# Appendix: Smallest void gap visible in transmission through a bonded wafer pair

## Quantities and result

Two equal transparent wafers of refractive index $n>1$ are bonded face to face. Within a void, the two inner faces are parallel and separated by an empty gap of width $g$ and index 1. Monochromatic light of vacuum wavelength $\lambda$ crosses the pair at normal incidence. Fields carry the time factor $e^{-i\omega t}$, so that $e^{ikz}$ with $k>0$ travels towards positive $z$. The vacuum wave number and the phase gained in one crossing of the gap are

$$k_0=\frac{2\pi}{\lambda},\qquad \varphi=k_0g=\frac{2\pi g}{\lambda}.\tag{A1}$$

Light reflected at the outer faces is taken to reach neither the gap nor the detector. The direct beam crosses each outer face once, both in the bonded area and in the void. The transmission factors of these faces therefore cancel in the ratio of the two signals. Let $T(g)$ be the power transmitted from one wafer to the other, divided by the incident power. In the bonded area $g=0$ and $T=1$, so the relative loss of signal in the void is

$$D(g)=1-T(g).\tag{A2}$$

A void counts as visible if $D\ge c$, where $c$ is the contrast threshold. The result to be derived is

$$D=\frac{F\sin^2\varphi}{1+F\sin^2\varphi},\qquad F=\frac{(n^2-1)^2}{4n^2},\tag{A3}$$

and, to leading order as $c\to0$ at fixed $n$, the smallest visible gap

$$g_0=\frac{\lambda}{2\pi}\sqrt{\frac cF}=\frac{\lambda\,n\sqrt c}{\pi\,(n^2-1)}.\tag{A4}$$

The first route adds partial waves and finds the transmitted amplitude. The second treats the void as missing polarisation and finds the reflected amplitude.

## Route 1: sum over partial waves

### Single faces

At a face between nonmagnetic media, the tangential electric field and its normal derivative are continuous. For a wave of unit amplitude that goes from the wafer into the gap, with reflected amplitude $r_1$ and transmitted amplitude $t_1$, these conditions read

$$1+r_1=t_1,\qquad n(1-r_1)=t_1 .$$

Their solution is

$$r_1=\rho,\qquad t_1=\frac{2n}{n+1},\qquad \rho=\frac{n-1}{n+1}.$$

For a wave that goes from the gap into a wafer, the conditions are $1+r_2=t_2$ and $1-r_2=n\,t_2$, which give

$$r_2=-\rho,\qquad t_2=\frac{2}{n+1}.$$

The product of the two transmission amplitudes is

$$t_1t_2=\frac{4n}{(n+1)^2}=1-\rho^2 .$$

### The sum

The first partial wave enters the gap, crosses it once and leaves. Its amplitude is $t_1t_2e^{i\varphi}$. Each further partial wave makes one more round trip, with two inner reflections and two crossings, and so acquires the factor $(-\rho)^2e^{2i\varphi}$. Since $\rho^2<1$, the geometric series converges:

$$t=(1-\rho^2)\,e^{i\varphi}\sum_{m=0}^{\infty}\left(\rho^2e^{2i\varphi}\right)^m
=\frac{(1-\rho^2)\,e^{i\varphi}}{1-\rho^2e^{2i\varphi}}.\tag{A5}$$

The incident and the transmitted wave travel in media of the same index, so $T=|t|^2$. The squared modulus of the denominator follows from $\cos2\varphi=1-2\sin^2\varphi$:

$$\left|1-\rho^2e^{2i\varphi}\right|^2=1-2\rho^2\cos2\varphi+\rho^4=(1-\rho^2)^2+4\rho^2\sin^2\varphi .$$

Division by $(1-\rho^2)^2$ gives

$$T=\frac{1}{1+F\sin^2\varphi},\qquad F=\frac{4\rho^2}{(1-\rho^2)^2}.\tag{A6}$$

With $1-\rho^2=4n/(n+1)^2$, the coefficient becomes

$$F=\frac{4(n-1)^2}{(n+1)^2}\,\frac{(n+1)^4}{16n^2}=\frac{(n^2-1)^2}{4n^2}.$$

Then $D=1-T$ is the loss in (A3).

### The smallest gap

The function $u/(1+u)$ rises with $u\ge0$, and $\sin^2\varphi$ rises from 0 to 1 as $\varphi$ goes from 0 to $\pi/2$. The loss therefore rises from zero to its maximum $F/(1+F)$, which it reaches at $g=\lambda/4$. If $0<c<F/(1+F)$, the threshold is crossed once in this interval, and the crossing is the smallest visible gap. Setting $D=c$ gives $F\sin^2\varphi=c/(1-c)$, hence

$$g_{\min}=\frac{\lambda}{2\pi}\arcsin\sqrt{\frac{c}{F(1-c)}}.\tag{A7}$$

With $(1-c)^{-1/2}=1+c/2+\dots$ and $\arcsin s=s+s^3/6+\dots$, the expansion in $c$ is

$$g_{\min}=\frac{\lambda}{2\pi}\sqrt{\frac cF}\left[1+c\left(\frac12+\frac1{6F}\right)+O(c^2)\right].\tag{A8}$$

The leading term is $g_0$ of (A4), which completes the first derivation.

## Route 2: the void as missing polarisation

### Integral equation

Use the scaled coordinate $x=k_0z$, with the gap at $0<x<\varphi$. The field obeys $E''+n^2E=0$ in the wafers and $E''+E=0$ in the gap. Both cases are contained in

$$E''+n^2E=(n^2-1)\,\chi(x)\,E,\tag{A9}$$

where $\chi=1$ in the gap and $\chi=0$ elsewhere. The right-hand side is the source that arises because the polarisation of the wafer material is missing in the void.

The outgoing solution of $G''+n^2G=\delta(x)$ is $G=e^{in|x|}/(2in)$: its slope jumps by $2in/(2in)=1$ at the origin. For an incident wave $e^{inx}$ of unit amplitude, (A9) becomes

$$E(x)=e^{inx}+\beta\int_0^{\varphi}e^{in|x-x'|}E(x')\,dx',\qquad \beta=\frac{n^2-1}{2in}.\tag{A10}$$

### Field in the gap

In the gap $E=Ae^{ix}+Be^{-ix}$. For one exponential $e^{i\sigma x}$ with $\sigma=\pm1$, splitting the integral at $x'=x$ gives

$$\int_0^{\varphi}e^{in|x-x'|}e^{i\sigma x'}dx'=\frac{e^{i\sigma x}-e^{inx}}{i(\sigma-n)}+\frac{e^{i(\sigma+n)\varphi}e^{-inx}-e^{i\sigma x}}{i(\sigma+n)} .$$

The terms in $e^{i\sigma x}$ have the total coefficient $2n/[i(1-n^2)]$. Multiplied by $\beta$ this equals 1, so these terms reproduce the field on the left of (A10). The remaining terms in $e^{inx}$ and $e^{-inx}$ must vanish separately. The first set must cancel the incident wave:

$$(n+1)A+(n-1)B=2n.\tag{A11}$$

The second set gives

$$(n-1)e^{i\varphi}A+(n+1)e^{-i\varphi}B=0.\tag{A12}$$

To solve this pair, define

$$\Delta=\tfrac12\left[(n+1)^2e^{-i\varphi}-(n-1)^2e^{i\varphi}\right]=2n\cos\varphi-i(n^2+1)\sin\varphi .$$

The amplitudes are then

$$A=\frac{n(n+1)e^{-i\varphi}}{\Delta},\qquad B=-\frac{n(n-1)e^{i\varphi}}{\Delta}.\tag{A13}$$

### Reflected amplitude

For $x<0$, the integral in (A10) is a wave $r\,e^{-inx}$ with

$$r=\beta\int_0^{\varphi}e^{inx'}E(x')\,dx' .$$

The contributions from the upper limit cancel by (A12). The lower limit leaves

$$r=\frac{(n-1)A+(n+1)B}{2n}=-\frac{i(n^2-1)\sin\varphi}{2n\cos\varphi-i(n^2+1)\sin\varphi}.\tag{A14}$$

### From reflection to loss

For real $n$, the quantity $\operatorname{Im}(E^*E')$, which is proportional to the energy flux, has zero derivative, because $E''$ is a real multiple of $E$ in each region. It is also continuous at the faces. Its value is $n(1-|r|^2)$ in front of the gap and $nT$ behind it. Hence $T=1-|r|^2$, and the loss is the reflected fraction:

$$D=|r|^2=\frac{(n^2-1)^2\sin^2\varphi}{4n^2\cos^2\varphi+(n^2+1)^2\sin^2\varphi}.\tag{A15}$$

Since $(n^2+1)^2-4n^2=(n^2-1)^2$, the denominator equals $4n^2+(n^2-1)^2\sin^2\varphi$. Division of numerator and denominator by $4n^2$ gives (A3).

### The smallest gap

For $0<\varphi<\pi/2$, put $\tau=\tan\varphi$ and divide (A15) by $\sin^2\varphi$:

$$D=\frac{(n^2-1)^2}{(n^2+1)^2+4n^2/\tau^2}.$$

This rises with $\tau$, so the first crossing of the threshold is found by solving $D=c$ for $\tau$:

$$g_{\min}=\frac{\lambda}{2\pi}\arctan\frac{2n\sqrt c}{\sqrt{(n^2-1)^2-c\,(n^2+1)^2}}.\tag{A16}$$

The root is real and the denominator nonzero if $c<(n^2-1)^2/(n^2+1)^2$. This bound equals $F/(1+F)$, because $1+F=(n^2+1)^2/(4n^2)$. As $c\to0$, the arctangent tends to $2n\sqrt c/(n^2-1)=\sqrt{c/F}$, which gives (A4) again.

The leading order also follows directly from the integral for $r$. As $\varphi\to0$, the field in the gap tends to the incident field of unit amplitude, and $r\to\beta\varphi$. The reflected amplitude is then proportional to the amount of missing polarisation, and the loss to its square:

$$D\to|\beta|^2\varphi^2=\frac{(n^2-1)^2}{4n^2}\left(\frac{2\pi g}{\lambda}\right)^2 .$$

To leading order, a gap of half the width thus calls for a quarter of the threshold.

## Values for two model pairs

The threshold is 1 percent for both pairs. The first is a model of a fused silica pair at 633 nm, with an assumed index of 1.5. The second is a model of a semiconductor wafer pair in the infrared at 1300 nm, with an assumed index of 3.5. Both are taken as free of absorption. The gaps below belong to these models.

| Quantity | Silica model | Semiconductor model |
|---|---|---|
| Coefficient $F$ | 0.174 | 2.58 |
| Largest loss $F/(1+F)$, percent | 14.8 | 72.1 |
| Leading-order gap $g_0$, nm | 24.2 | 12.9 |
| Full gap $g_{\min}$, nm | 24.5 | 12.9 |
| Excess $g_{\min}/g_0-1$, percent | 1.50 | 0.569 |
| Excess from the term in $c$ of (A8), percent | 1.46 | 0.565 |
| Upper end of first visible range, nm | 292 | 637 |

For the silica model, the smallest visible gap is therefore 24.5 nm, and the leading-order formula gives 24.2 nm. The full value is the larger one, since $1/(1-c)>1$ and $\arcsin s>s$ for $0<s\le1$.

The semiconductor model shows the smaller gap despite its longer wavelength. By (A4), the wavelength alone would multiply the gap by 2.05, while the larger index multiplies it by 0.259.

The last row of the table follows from $\sin^2(\pi-\varphi)=\sin^2\varphi$. The loss falls back to the threshold at $g=\lambda/2-g_{\min}$ and vanishes at $g=\lambda/2$. A gap wider than $g_{\min}$ is thus visible at a single wavelength if it lies within $g_{\min}$ and $\lambda/2-g_{\min}$, or within the same range shifted by a multiple of $\lambda/2$.

The plot below shows the loss (A3) and its leading-order form $F\varphi^2$ against the gap width, for the silica model ($n=$ 1.5, $\lambda=$ 633 nm) and the semiconductor model ($n=$ 3.5, $\lambda=$ 1300 nm). Where the curves first cross the threshold of 1 percent, the two forms nearly coincide; for wider gaps the full loss falls clearly below the leading-order form. The full silica curve drops below the threshold again at 292 nm.

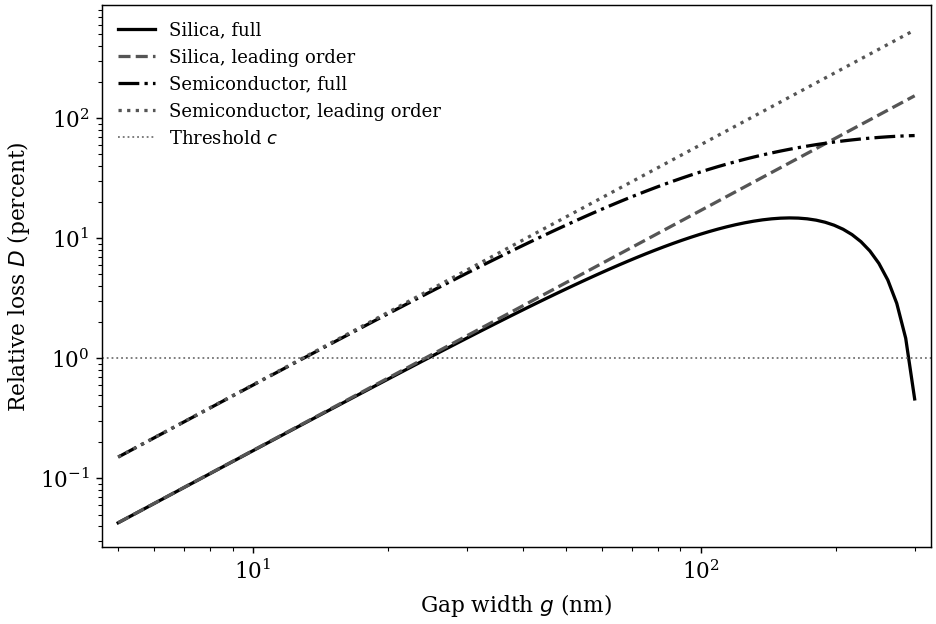

## What each route assumes

**Both routes** take a monochromatic plane wave at normal incidence, flat parallel faces, and a gap that is uniform across the beam. The wafers are equal, isotropic, nonmagnetic and free of absorption, and the gap has index 1. No light returns from the outer faces. The threshold satisfies $0<c<F/(1+F)$, and the short formula (A4) is the limit of small $c$ at fixed $n$.

**Route 1** assumes that the continuity conditions may be applied to each face separately and that the partial waves are then added with their phases. This requires coherence between the successive passes through the gap. The series converges because $\rho^2<1$. The loss follows from the transmitted amplitude, so the reflected power is not needed.

**Route 2** assumes the wave equation (A9) throughout space, with a field and a slope that are continuous at the faces, and sources that radiate outgoing waves. It uses no reflection or transmission coefficients of single faces and no sum over passes. It finds the reflected amplitude and therefore needs conservation of the energy flux, which rests on the real index of the wafers and the gap, to obtain the transmitted power.